THE STATEMENT

A stack of N layers is built in decks. Etching a deck of n layers costs a n^m, with a > 0 and m > 1, and each deck adds a fixed cost c > 0. The cost per layer is then least at

n* = [c/((m − 1)a)]^(1/m)   (1)

layers per deck, a value that does not contain N. If N/n* is a whole number, it is the best number of decks. Otherwise, with deck heights free to take real values, the best number is one of the two whole numbers next to N/n*, and a single deck is best if N < n*. Each of the two routes below derives (1), and the first also settles the rounding.

▸ At "layer" and "deck". The model is a gate-first stack: polysilicon gate films alternate with oxide spacers, and the channel holes are etched through both. One layer means one gate film with its spacer. A deck is a run of consecutive layers that is deposited and then etched in one operation, before the next deck is laid on it. The stack is divided into k decks of n₁, …, nₖ layers, with each nᵢ > 0 and n₁ + … + nₖ = N. The height N is fixed, while k and the nᵢ are to be chosen. The count k is a whole number. The nᵢ are taken as real until the comment on whole layers.

▸ At "costs a n^m". Let ν be the depth of the etch front below the top of its deck, counted in layers and treated as continuous. We assume that advancing the front by dν costs (uₚ + uₒ) ν^(m−1) dν, where the positive constants uₚ and uₒ are the contributions of polysilicon and oxide, averaged over a layer. Since m > 1, a layer costs more the deeper it lies. The etch cost of a deck is

E(n) = ∫₀ⁿ (uₚ + uₒ) ν^(m−1) dν = a n^m,   with a = (uₚ + uₒ)/m.   (2)

Because n is a pure number, a has the unit of cost, as c has. In this model, costly polysilicon etching means a large uₚ and therefore a large a.

▸ At "a fixed cost". The constant c stands for the steps taken once per deck whatever its height, such as patterning and alignment. A deck thus costs f(n) = a n^m + c. Costs are assumed to add, so the quantity to be minimised is

C = Σᵢ f(nᵢ) = a Σᵢ nᵢ^m + ck.   (3)

Deposition at a cost b per layer would add bN to every division of the stack. Charging c for each of the k − 1 joints instead of each of the k decks would subtract c from every division. Neither change alters which division is cheapest.

FIRST ROUTE: DIFFERENTIATING WITH RESPECT TO THE NUMBER OF DECKS

▸ At "n layers per deck". To speak of a single n, we must first show that equal decks are best. Fix k and put n = N/k. The second derivative E″ = m(m − 1)a n^(m−2) is positive for positive argument, so E is strictly convex and lies above its tangent at n:

E(nᵢ) ≥ E(n) + E′(n)(nᵢ − n).

The inequality is strict unless nᵢ = n. On summing over the decks the linear terms cancel, because Σᵢ (nᵢ − n) = N − kn = 0. Hence Σᵢ E(nᵢ) ≥ k E(N/k), and the cheapest division into k decks is the equal one. Its cost is

C(k) = a N^m k^(1−m) + ck.   (4)

The first term falls as decks are added, since 1 − m < 0, and the second rises.

▸ At "set the derivative to zero". A whole number cannot be varied continuously, so we extend (4) to all real k > 0 and return to whole numbers afterwards. Then

C′(k) = c − (m − 1)a (N/k)^m,   (5)

C″(k) = m(m − 1)a N^m k^(−m−1) > 0.

The slope C′ increases strictly, from −∞ as k → 0 to the positive limit c as k → ∞. It therefore has one zero, k*, with C falling to the left of it and rising to the right, so k* is the global minimum. At that zero (m − 1)a (N/k*)^m = c, which gives

N/k* = [c/((m − 1)a)]^(1/m) = n*.

This is (1), and the optimum real number of decks is k* = N/n*.

▸ At the factor m − 1. In terms of n = N/k, the slope (5) reads

C′ = c + E(n) − nE′(n).

An added deck brings its fixed cost c and its own etch cost E(n). Its n layers are taken from the bottoms of the other decks, where each saves the marginal cost E′(n). For the power law nE′(n) = mE(n), so the net saving in etching is (m − 1)E(n). The optimum is the height at which this saving equals c.

▸ At "independent of N". Equation (4) can be written C = N g(n), where

g(n) = f(n)/n = a n^(m−1) + c/n   (6)

is the cost per layer. The height N multiplies g without changing its shape. By the behaviour of C(k), the function g falls for n < n* and rises for n > n*. Doubling N doubles k* and leaves n* where it was.

▸ At "the least cost". From (1), E(n*) = c/(m − 1), so an optimum deck costs f(n*) = mc/(m − 1), and

C(k*) = N mc/((m − 1)n*).   (7)

Etching takes the fraction 1/m of this total and the fixed costs take the fraction (m − 1)/m, whatever the values of a and c.

▸ At "round to a whole number". Since C falls up to k* and rises beyond it, the best whole k is 1 when k* ≤ 1, and otherwise is k* rounded down or rounded up. To decide between them, use (m − 1)a N^m = c (k*)^m and integrate (5) from k to k + 1:

C(k + 1) − C(k) = c [1 − (k*)^m Jₖ],

where Jₖ is the integral of t^(−m) over k ≤ t ≤ k + 1. Thus k + 1 decks are cheaper than k decks when k* exceeds

ξₖ = Jₖ^(−1/m) = [(m − 1)/(k^(1−m) − (k + 1)^(1−m))]^(1/m).   (8)

The integrand is decreasing, so Jₖ < k^(−m). It is also strictly convex and lies above its tangent at the midpoint, so Jₖ > (k + ½)^(−m). Together these give

k < ξₖ < k + ½.

The change to one more deck comes before the halfway point, and rounding k* to the nearest whole number can therefore give too few decks. For m = 2, equation (8) reduces to ξₖ = √(k(k + 1)).

The best whole k differs from k* by less than 1, so the height n = N/k that is built obeys |n/n* − 1| = |k* − k|/k < 1/k. This height does depend on N, and it tends to n* as N grows.

SECOND ROUTE: A LOWER BOUND ON EACH DECK

▸ At the starting point. This route starts again from (3), with any number of decks of any heights, and uses no result of the first. Its tool is the weighted inequality of the arithmetic and geometric means: for X > 0, Y > 0 and 0 < θ < 1,

θX + (1 − θ)Y ≥ X^θ Y^(1−θ),   (9)

with equality if and only if X = Y.

▸ At the choice of weights. The cost of one deck becomes the left side of (9) if we put X = a n^m/θ and Y = c/(1 − θ). For any θ between 0 and 1, then,

a n^m + c ≥ (a/θ)^θ [c/(1 − θ)]^(1−θ) n^(mθ).

What is known about the decks is the sum of the first powers of their heights. We therefore make the right side linear in n by choosing θ = 1/m, which lies between 0 and 1 because m > 1. The result is

f(n) ≥ λn,   with λ = m a^(1/m) [c/(m − 1)]^((m−1)/m).   (10)

No deck, of whatever height, costs less than λ per layer.

▸ At the sum over decks. Adding (10) over the decks gives

C ≥ λ Σᵢ nᵢ = λN.   (11)

The right side contains neither k nor the individual heights, so it bounds all divisions of the stack at once.

▸ At the case of equality. The sum (11) is an equality if and only if (10) is an equality for each deck. By the condition X = Y, each deck must then satisfy

m a nᵢ^m = mc/(m − 1),

that is, nᵢ = [c/((m − 1)a)]^(1/m) = n*. This is (1) again. The decks come out equal because each obeys the same equation, and N is absent because that equation concerns a single deck. The heights must still add up to N, so the bound is reached when N/n* is a whole number, and every division costs more than λN when it is not.

At equality both sides of (9) equal Y, so λn* = mc/(m − 1). The bound λN is therefore the same as the minimum (7) found by differentiation.

▸ At "the bound is not reached". For any N, take k to be N/n* rounded up, and make the decks equal. Their height n is then at most n*, so the etch cost N a n^(m−1) is at most N a (n*)^(m−1). The fixed cost ck is less than c(N/n* + 1). Adding the two, and using a (n*)^(m−1) + c/n* = λ, shows that this division costs less than λN + c. The cheapest division therefore satisfies

λN ≤ C < λN + c.   (12)

The need for a whole number of decks adds less than the fixed cost of one deck, however tall the stack.

▸ At "a deck of the wrong height". Put x = n/n*. Since a (n*)^m = c/(m − 1) and λn* = mc/(m − 1), the amount by which a deck exceeds its bound is

f(n) − λn = [c/(m − 1)] (x^m − mx + m − 1).

For equal decks, division by λn gives

C/(λN) = [x^(m−1) + (m − 1)/x]/m.   (13)

The relative penalty depends on x and m, and not separately on a, c or N. With x = e^y, the terms linear in y cancel when the two exponentials are expanded, leaving

C/(λN) = 1 + (m − 1)y²/2 + O(y³).

A small relative error in the deck height thus raises the cost in second order.

THE NUMBERS FOR A MODEL STACK

▸ At the inputs. Take N = 240 layers. The assumed parameters of the model, in an arbitrary cost unit, are m = 1.5, uₚ = 0.2, uₒ = 0.1 and c = 60; the results below belong to this model. Equation (2) gives a = 0.200, and (1) gives n* = 71.1 layers, so k* = 3.37. From (10), λ = 2.53 per layer, and the bound (11) is λN = 607.3. Equation (4) gives, as etch cost plus fixed cost:

k = 1, n = 240: 743.6 + 60.0 = 803.6
k = 2, n = 120: 525.8 + 120.0 = 645.8
k = 3, n = 80: 429.3 + 180.0 = 609.3
k = 4, n = 60: 371.8 + 240.0 = 611.8
k = 5, n = 48: 332.6 + 300.0 = 632.6

Three decks are cheapest, at 0.34 percent above the bound. A single deck lies 32 percent above it.

▸ At the rounding. Equation (8) gives ξ₃ = 3.470, so four decks become cheaper than three above N = ξ₃n* = 246.9. A stack of 248 layers has k* = 3.486. The nearest whole number is 3, yet four decks cost 630.6 and three cost 631.0.

The cost per layer C/N is plotted against N for two, three and four equal decks, with m = 1.5, a = 0.200 and c = 60 held fixed. Each curve touches the same bound λ = 2.53 at N = kn*, where its decks are n* = 71.1 layers high. Between these points the cheapest division follows the lowest curve and stays slightly above the bound, passing from three decks to four at the marked crossing, N = 246.9.

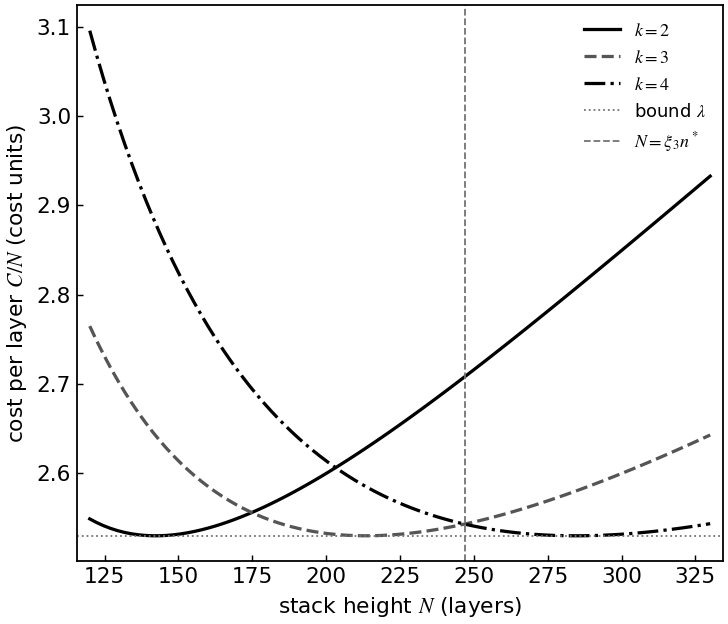

▸ At "costly polysilicon". At fixed m and c, equations (1) and (10) give n* ∝ a^(−1/m) and λ ∝ a^(1/m): a dearer etch calls for thinner decks and more of them. Doubling uₚ raises a to 0.333 and lowers n* to 50.6. For N = 240 this makes k* = 4.74, and the best division is five decks of 48 layers, costing 854.3. Keeping three decks would cost 895.5, which is 4.8 percent more.

WHAT EACH ROUTE ASSUMES

▸ At the premises in common. Both routes take (3) as the whole of the cost that depends on the division. Costs add; a, m and c are the same for every deck and do not depend on N or k; and any positive deck height is allowed. Both need m > 1. For 0 < m ≤ 1 we have nᵢ^m ≥ nᵢ N^(m−1), hence Σᵢ nᵢ^m ≥ N^m. Splitting the stack then saves nothing in etching and adds fixed costs, so a single deck is cheapest.

▸ At the first route. It assumes a twice differentiable etch cost with E″ > 0, and it passes through real values of k. Convexity serves twice, to make the decks equal and to make the stationary point a minimum. The power law serves to show that the stationary point exists and to give it in closed form. For any other etch cost with E″ > 0, the stationary condition is

nE′(n) − E(n) = c.

Its left side has the derivative nE″(n) > 0, so there is at most one root, and a root, if it exists, is independent of N. Because this route knows the cost on both sides of k*, it also selects the best whole number of decks.

▸ At the second route. It assumes the inequality (9) and uses the power law from the start, since the weight 1/m is what makes the bound linear in n. In reaching (1) it takes no derivative, does not presuppose equal decks, and keeps k whole throughout. Its summation step needs no convexity: if any deck cost f(n) has a least ratio f(n)/n, then N times that ratio bounds the total from below. When N/n* is not a whole number, this route brackets the least cost by (12) but does not name the best k.

▸ At "whole layers". Both routes let the nᵢ be real. If they must be whole numbers, the increments E(n + 1) − E(n) still increase with n, so moving one layer from a deck to another that is at least two layers shorter lowers the cost. The best division into k ≤ N decks therefore has r decks of q + 1 layers and k − r decks of q layers, where N = qk + r and 0 ≤ r < k. Its cost is

(k − r)f(q) + r f(q + 1) = N F(N/k)/(N/k),

where F is the function that joins the values of f at whole numbers by straight lines. Between neighbouring whole numbers F(n)/n has the form A + B/n with constant A and B, so it runs monotonically from one value of g to the next. It therefore falls until the whole number n₀ ≥ 1 at which g is least, and rises afterwards. This n₀ is a whole number next to n* and is again independent of N. The best k is now a positive whole number next to N/n₀. In the model stack with the original uₚ, n₀ = 71, and the optimum of three decks stands, since its decks already hold whole layers.

▸ At "the same for every deck". The independence of N rests on this premise. Suppose instead that the j-th deck carries the fixed cost c + d(j − 1), with d > 0. Equal decks remain best for a given k, but (4) gains the convex term dk(k − 1)/2 and the slope (5) gains d(k − ½). Setting the slope to zero, with k = N/n, gives

n [(m − 1)a n^m − c + d/2] = dN.

The left side increases with n wherever it is positive, so under this changed premise the optimum deck height grows with N. For d = 0 the bracket must vanish, N drops out, and (1) is recovered.